Dear colleague,

The coupling that nuclear motion produces between two electronic states can be calculated from one matrix element and one energy gap. I shall build this result for you in eight problems, of which the last four apply it to a model of H₃ near its equilateral (D₃ₕ) geometry.

Here are my conventions. R stands for the Cartesian coordinates of the nuclei, each of mass M, and ∇ is the gradient with respect to R at fixed electronic coordinates. The electronic Hamiltonian H(R) includes the nuclear repulsion, is Hermitian and depends smoothly on R. Its eigenstates obey

Hφⱼ = Eⱼφⱼ,   ⟨φᵢ|φⱼ⟩ = δᵢⱼ,   (1)

where the bracket is the scalar product over the electronic variables. We work in a region where the levels are nondegenerate and the φⱼ are twice differentiable in R, with derivatives on which H may act. I define two vectors in the space of nuclear coordinates,

Fᵢⱼ = ⟨φᵢ|∇φⱼ⟩,   Nᵢⱼ = ⟨φᵢ|(∇H)|φⱼ⟩.   (2)

The first is the derivative coupling, an inverse length. The second is an energy per length. Where it is not a label of a state, i is the imaginary unit.

Problem 1. Where the coupling enters

Take the φⱼ to form a discrete, complete set, and write the total wavefunction as the Born–Huang expansion Ψ = Σⱼ χⱼ(R)φⱼ. Find the equations for the nuclear functions χⱼ, and show that the Fᵢⱼ determine all the terms that couple them.

Solution. The total Hamiltonian is −(ħ²/2M)∇² + H. The product rule gives

∇²(χⱼφⱼ) = φⱼ∇²χⱼ + 2∇φⱼ·∇χⱼ + χⱼ∇²φⱼ.

Insert this in the Schrödinger equation with total energy E and project on φᵢ. With Gᵢⱼ = ⟨φᵢ|∇²φⱼ⟩ you obtain

[−(ħ²/2M)∇² + Eᵢ − E]χᵢ = (ħ²/2M) Σⱼ (2Fᵢⱼ·∇χⱼ + Gᵢⱼχⱼ).   (3)

Next differentiate the orthonormality condition in (1). This gives ⟨∇φᵢ|φⱼ⟩ + ⟨φᵢ|∇φⱼ⟩ = 0, or

Fⱼᵢ* = −Fᵢⱼ.   (4)

For real eigenstates, therefore, Fⱼᵢ = −Fᵢⱼ and Fᵢᵢ = 0.

The divergence of Fᵢⱼ is ⟨∇φᵢ|·∇φⱼ⟩ + Gᵢⱼ. Inserting the complete set in the first term and using (4) turns that term into −Σₖ Fᵢₖ·Fₖⱼ. Hence

Gᵢⱼ = ∇·Fᵢⱼ + Σₖ Fᵢₖ·Fₖⱼ,   (5)

and the whole right side of (3) is fixed by the derivative couplings. For real states its term with j = i can be moved to the left, where it adds to Eᵢ the energy

Uᵢ = −(ħ²/2M)Gᵢᵢ = (ħ²/2M) Σₖ |Fᵢₖ|².   (6)

Problem 2. The off-diagonal Hellmann–Feynman formula

Express Fᵢⱼ for i ≠ j without differentiating any eigenstate. Find how the result depends on the phases chosen for the states.

Solution. Differentiate the eigenvalue equation in (1):

(∇H)φⱼ + H∇φⱼ = (∇Eⱼ)φⱼ + Eⱼ∇φⱼ.

Project on φᵢ. Since H is Hermitian and φᵢ is its eigenstate, ⟨φᵢ|H|∇φⱼ⟩ = EᵢFᵢⱼ. Collecting terms, you have

Nᵢⱼ = δᵢⱼ∇Eⱼ + (Eⱼ − Eᵢ)Fᵢⱼ.   (7)

For i = j this is the Hellmann–Feynman theorem, ∇Eⱼ = Nⱼⱼ. For i ≠ j the first term on the right is zero, and nondegeneracy allows us to divide by the energy difference:

Fᵢⱼ = ⟨φᵢ|(∇H)|φⱼ⟩/(Eⱼ − Eᵢ).   (8)

This is the off-diagonal Hellmann–Feynman formula. The energy that comes first in the denominator belongs to the state that is differentiated in (2). We used the eigenvalue equation for both states, so the premise of (8) is that both are eigenstates of the very operator whose gradient stands in the numerator. Because ∇H is Hermitian, Nⱼᵢ* = Nᵢⱼ, while the denominator changes sign when i and j are exchanged. Thus (8) agrees with (4).

Now replace each φⱼ by exp(iγⱼ)φⱼ, with a smooth real function γⱼ(R). From (2),

Fᵢⱼ → exp[i(γⱼ − γᵢ)]Fᵢⱼ + iδᵢⱼ∇γⱼ.

For i ≠ j the numerator Nᵢⱼ acquires the same phase factor. Formula (8) therefore holds for every such choice of phases, and the magnitude |Fᵢⱼ| is independent of the choice. The diagonal element Fᵢᵢ changes by i∇γᵢ, so H alone does not determine it.

Problem 3. Two states, by two routes

In a basis of two orthonormal states that do not depend on R, let H be the real matrix

H = W·1 + xσ₃ + yσ₁.   (9)

Here W, x and y are smooth functions of R, σ₃ has the rows (1, 0) and (0, −1), and σ₁ has the rows (0, 1) and (1, 0). Calculate the coupling by differentiating the eigenvectors, and again from (8).

Solution. Put x = s cos α and y = s sin α, with s = √(x² + y²) > 0. The eigenvalues are E₊ = W + s and E₋ = W − s, so the gap is Δ = 2s. The eigenvectors are

φ₊ = (cos(α/2), sin(α/2)),   φ₋ = (−sin(α/2), cos(α/2)).   (10)

Differentiation gives ∇φ₊ = ½(∇α)φ₋, so the first route yields F₋₊ = ½∇α.

For the second route you need ⟨φ₋|σ₃|φ₊⟩ = −sin α and ⟨φ₋|σ₁|φ₊⟩ = cos α, which follow from (10). The term in ∇W drops out because the two states are orthogonal. The numerator is

N₋₊ = −sin α ∇x + cos α ∇y = s∇α.   (11)

Dividing by E₊ − E₋ = 2s gives

F₋₊ = ½∇α = (x∇y − y∇x)/[2(x² + y²)].   (12)

The two routes agree in size and sign. The coupling is the rate at which the pair of eigenvectors turns, per unit displacement of the nuclei.

Problem 4. What a closing gap implies

Decide whether Δ → 0 forces the coupling to grow as 1/Δ. Use two orthonormal nuclear coordinates Q₁ = ρ cos θ and Q₂ = ρ sin θ, with radial and angular unit vectors e_ρ and e_θ, and examine three cases with positive constants κ and λ:

(a) x = κQ₁, y = κQ₂;
(b) x = λ(Q₁² − Q₂²), y = 2λQ₁Q₂;
(c) x = κQ₁, y = 0.

Solution. In case (a), s = κρ and α = θ. The two surfaces form a double cone with gap Δ = 2κρ. Since ∇θ = e_θ/ρ, equations (11) and (12) give

N₋₊ = κe_θ,   F₋₊ = e_θ/(2ρ).

The numerator keeps the magnitude κ, and |F₋₊| = κ/Δ. Its radial component is zero, so the coupling acts on motion around the apex of the cone and vanishes for motion straight towards it.

In case (b), s = λρ² and α = 2θ. Now N₋₊ = 2λρe_θ vanishes at the origin together with the gap Δ = 2λρ². The coupling is e_θ/ρ, and its magnitude √(2λ/Δ) grows as the inverse square root of the gap.

In case (c), α is constant on each side of the line Q₁ = 0. The numerator and the coupling are zero on both sides, however small the gap.

A bounded numerator is therefore not enough for an inverse-gap law. The consequence of (8) is |Fᵢⱼ|·|Eⱼ − Eᵢ| = |Nᵢⱼ|: the coupling diverges as the inverse gap along any approach to a degeneracy on which |Nᵢⱼ| tends to a finite, nonzero limit. The same statement holds for each component separately. At the degeneracy itself the division that led to (8) is not allowed.

Problem 5. A Hamiltonian for H₃

Model H₃ by one electron on each atom, with the three spins coupled in pairs by exchange:

H = V(R) + Σ Jₘₙ(Pₘₙ/2 − 1/4).   (13)

The sum runs over the pairs 12, 23 and 13. The operator Pₘₙ exchanges two spins, V is a smooth spin-independent energy, and the spin states are taken to be independent of R. For a pair at distance r, assume

J(r) = J₀ exp[−(r − L)/b],

with the assumed parameters J₀ = 4 eV, b = 0.5 Å and L = 1 Å, where L is the side of our reference triangle. All the H₃ results below belong to this model. Reduce (13) to the form (9) for total spin 1/2, and locate the degeneracy.

Solution. The Hamiltonian conserves the total spin and its projection. Fix the projection at +1/2, which leaves the three states ↑↑↓, ↑↓↑ and ↓↑↑. Their symmetric sum has total spin 3/2 and is an eigenstate at every R, so it has no derivative coupling to the others. The two states orthogonal to it have total spin 1/2:

A = (↑↓↑ − ↓↑↑)/√2,
B = (2↑↑↓ − ↑↓↑ − ↓↑↑)/√6.

Exchanging spins 1 and 2 reverses the sign of A and leaves B unchanged. Exchanging spins 2 and 3 turns A into (↑↑↓ − ↓↑↑)/√2, which equals A/2 + (√3/2)B. Treating the remaining cases in the same way, you find in the basis (A, B)

P₁₂ = −σ₃,
P₂₃ = σ₃/2 + (√3/2)σ₁,
P₁₃ = σ₃/2 − (√3/2)σ₁.

So (13) takes the form (9), with W = V − (J₁₂ + J₂₃ + J₁₃)/4 and

x = (J₂₃ + J₁₃ − 2J₁₂)/4,   y = (√3/4)(J₂₃ − J₁₃).   (14)

The square of the gap is 4(x² + y²), which rearranges to

Δ² = ½[(J₁₂ − J₂₃)² + (J₂₃ − J₁₃)² + (J₁₃ − J₁₂)²].   (15)

The gap vanishes if and only if the three exchange energies are equal. Since J(r) is strictly decreasing, this means three equal distances. The two doublets thus meet at the equilateral geometries, and (8) applies to them at every other geometry. The function V enters neither the gap nor the coupling.

Problem 6. The coupling near the equilateral triangle

Represent the position of nucleus n = 1, 2, 3 in the molecular plane by the complex number

Zₙ = (Lωⁿ − Qω⁻ⁿ)/√3,   (16)

where ω = exp(2πi/3) and Q = Q₁ + iQ₂ = ρ exp(iθ). At Q = 0 the triangle is equilateral with side L. Find the gap, the numerator and the coupling in the Q plane for small ρ, including the first correction. Then integrate the coupling around the origin.

Solution. A change δQ leaves the centre of mass fixed and gives Σₙ|δZₙ|² = |δQ|². Hence Q₁ and Q₂ are orthonormal nuclear coordinates, each with mass M.

Label the pairs 12, 23 and 13 by k = 0, 1 and 2, and put θₖ = θ + 2πk/3. Subtracting the positions (16) gives the distances

dₖ = |L + Qωᵏ| = √(L² + 2Lρ cos θₖ + ρ²)
   = L + ρ cos θₖ + ρ² sin²θₖ/(2L) + O(ρ³).

Expanding the exponential, you get

J(dₖ)/J₀ = 1 − (ρ/b) cos θₖ + (ρ²/(4b))[(1/b − 1/L) + (1/b + 1/L) cos 2θₖ] + O(ρ³).

The two equations (14) combine into x + iy = −½ Σₖ ω⁻ᵏJ(dₖ). The sums we need are

Σₖ ω⁻ᵏ = 0,
Σₖ ω⁻ᵏ cos θₖ = (3/2) exp(iθ),
Σₖ ω⁻ᵏ cos 2θₖ = (3/2) exp(−2iθ).

With κ = 3J₀/(4b) and ℓ = 4bL/(b + L), the result is

x + iy = κρ exp(iθ)[1 − (ρ/ℓ) exp(−3iθ) + O(ρ²)].   (17)

Its modulus is s and its phase is α, so

Δ = 2κρ[1 − (ρ/ℓ) cos 3θ + O(ρ²)],
α = θ + (ρ/ℓ) sin 3θ + O(ρ²).   (18)

The remainders are smooth in ρ and θ and may be differentiated. By (11), the angular and radial components of N₋₊ are (s/ρ)∂α/∂θ and s∂α/∂ρ:

N_θ = κ[1 + 2(ρ/ℓ) cos 3θ] + O(ρ²),
N_ρ = κ(ρ/ℓ) sin 3θ + O(ρ²).   (19)

Dividing by the gap, as (8) prescribes, gives the components of F₋₊:

F_θ = 1/(2ρ) + (3/(2ℓ)) cos 3θ + O(ρ),
F_ρ = (1/(2ℓ)) sin 3θ + O(ρ).   (20)

To leading order the model is the cone of Problem 4(a). The angular numerator tends to κ, which is nonzero, so F_θ diverges as κ/Δ. The radial numerator vanishes with the gap, and F_ρ stays bounded. The leading term 1/(2ρ) contains none of the assumed parameters, because κ cancels between numerator and gap.

Finally, go once around a circle in the direction of increasing θ. Choose it small enough that the bracket in (17) keeps a positive real part. The phase of that bracket then returns to its initial value, α increases by 2π, and (12) gives

∮ (F_θ ρ) dθ = π.

By (10), each real eigenvector comes back with its sign reversed.

Problem 7. The sizes of gap and coupling

Evaluate (8) along the ray θ = 0 without expanding in ρ, and compare with (20). Then find the radius at which the energy (6) equals the gap, keeping the leading order in ρ and the contribution of Q₁ and Q₂. Take the proton mass for M.

Solution. On this ray the triangle is isosceles, with d₀ = L + ρ and d₁ = d₂ = d, where d = √(L² − Lρ + ρ²). Since d < L + ρ, equation (14) gives x > 0 and y = 0, so α = 0. The direction e_θ is that of Q₂, and (11) reduces to N_θ = ∂y/∂Q₂.

The derivatives of the distances are ∂d₁/∂Q₂ = −√3L/(2d) and ∂d₂/∂Q₂ = +√3L/(2d). With dJ/dr = −J/b you find

Δ = J(d) − J(L + ρ),   N_θ = 3LJ(d)/(4bd),   F_θ = N_θ/Δ.   (21)

The assumed parameters give κ = 6 eV/Å and ℓ = 1.33 Å. In the following table the three middle columns come from (21), and the last is the expansion 1/(2ρ) + 3/(2ℓ) from (20).

ρ (Å)    Δ (eV)    N_θ (eV/Å)    F_θ (1/Å)    expansion (1/Å)
0.1    1.111    6.897    6.207    6.125
0.01    0.1191    6.090    51.13    51.12
0.001    0.01199    6.009    501.1    501.1

From the second row to the third, the gap falls by a factor of 9.93 and the coupling rises by a factor of 9.80. In the third row the numerator exceeds its limit κ by 0.15 percent.

The radius ρ is varied along the ray θ = 0 in the figure, which shows F_θ on logarithmic axes with J₀, b and L held at their assumed values. As ρ decreases, you see the full result (21) approach 1/(2ρ), the inverse-gap law of the leading cone. Farther out it lies above that line, and the constant 3/(2ℓ) from (20) supplies most of the difference: at ρ = 0.1 Å the cone alone is too low by 19 percent, and the expansion by only 1.3 percent.

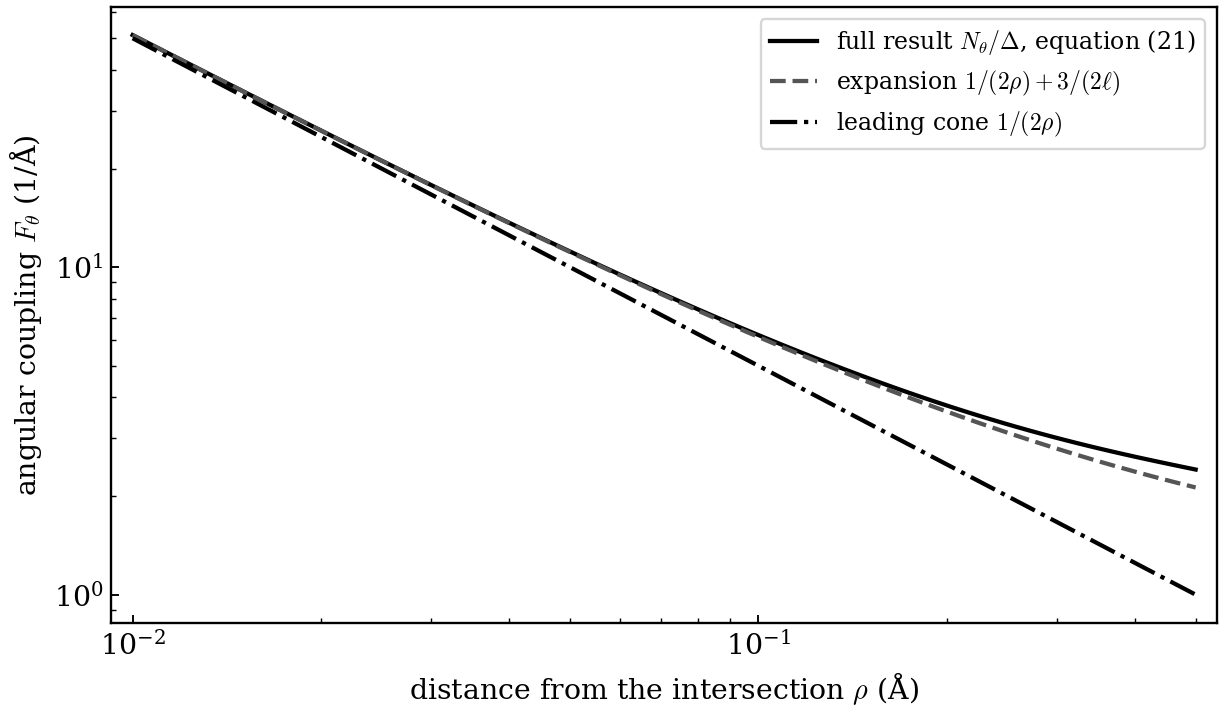

With |F₋₊| = 1/(2ρ), equation (6) gives the same added energy on both surfaces,

U = ħ²/(8Mρ²).

It equals the gap 2κρ at ρ = [ħ²/(16Mκ)]^(1/3), which is 0.0351 Å. Inside this radius the diagonal term of the Born–Huang equations exceeds the separation of the two surfaces.

Problem 8. The population transferred by nuclear motion

Keep the leading cone of the H₃ model, with Δ = 2κρ and F₋₊ = e_θ/(2ρ). Let the nuclei follow a prescribed circle of radius ρ in the Q plane at constant speed v, so that θ = Ωt with Ω = v/ρ. The electrons start in the lower state. Find the largest population that the upper state reaches, and evaluate it for v = 5000 m/s.

Solution. Insert ψ = c₋φ₋ + c₊φ₊ in iħ dψ/dt = Hψ. The states change in time through the nuclear positions, at the rate ve_θ·∇φⱼ. Projection on φᵢ gives

iħ dcᵢ/dt = Eᵢcᵢ − iħ Σⱼ (ve_θ·Fᵢⱼ)cⱼ.

Here ve_θ·F₋₊ = Ω/2, and by (4) the element with the labels exchanged is −Ω/2. The mean energy W contributes a common phase, which we remove. There remain

iħ dc₋/dt = −(Δ/2)c₋ − (iħΩ/2)c₊,
iħ dc₊/dt = (iħΩ/2)c₋ + (Δ/2)c₊.   (22)

The matrix K on the right is constant, and its square is (Λ/2)² times the unit matrix, with Λ = √(Δ² + ħ²Ω²). Therefore

exp(−iKt/ħ) = cos(Λt/(2ħ))·1 − (2i/Λ) sin(Λt/(2ħ))·K.

Starting from c₋ = 1 and c₊ = 0, you obtain

|c₊|² = (ħΩ/Λ)² sin²(Λt/(2ħ)).   (23)

The first maximum comes at t = πħ/Λ, before half a turn is complete, since Λ > ħΩ. Its height is set by the ratio

ħΩ/Δ = 2ħvF_θ/Δ = 2ħvN_θ/Δ².

The gap enters twice: once through the coupling (8), and once as the energy difference against which that coupling acts. With N_θ = κ and Δ = 2κρ, the ratio is (ρ*/ρ)², where ρ* = √(ħv/(2κ)). The largest upper-state population is thus

P = 1/[1 + (ρ/ρ*)⁴].   (24)

For the assumed parameters and the given speed, ρ* = 0.0524 Å, and the gap at that radius is 0.628 eV. The first corrections in (18) and (20), which we dropped for this problem, have there the relative amplitudes ρ*/ℓ = 0.039 for the gap and 3ρ*/ℓ = 0.12 for the angular coupling.

On the circle of radius 0.1 Å, equation (24) gives P = 0.0700, and on the circle of radius 0.01 Å it gives P = 0.9987. In the leading cone, on every circle outside ρ* the lower state keeps more than half of the population at all times. In the same cone, on every circle inside ρ* the coupling (8) carries more than half of it to the upper state within half a turn around the D₃ₕ intersection.

With best wishes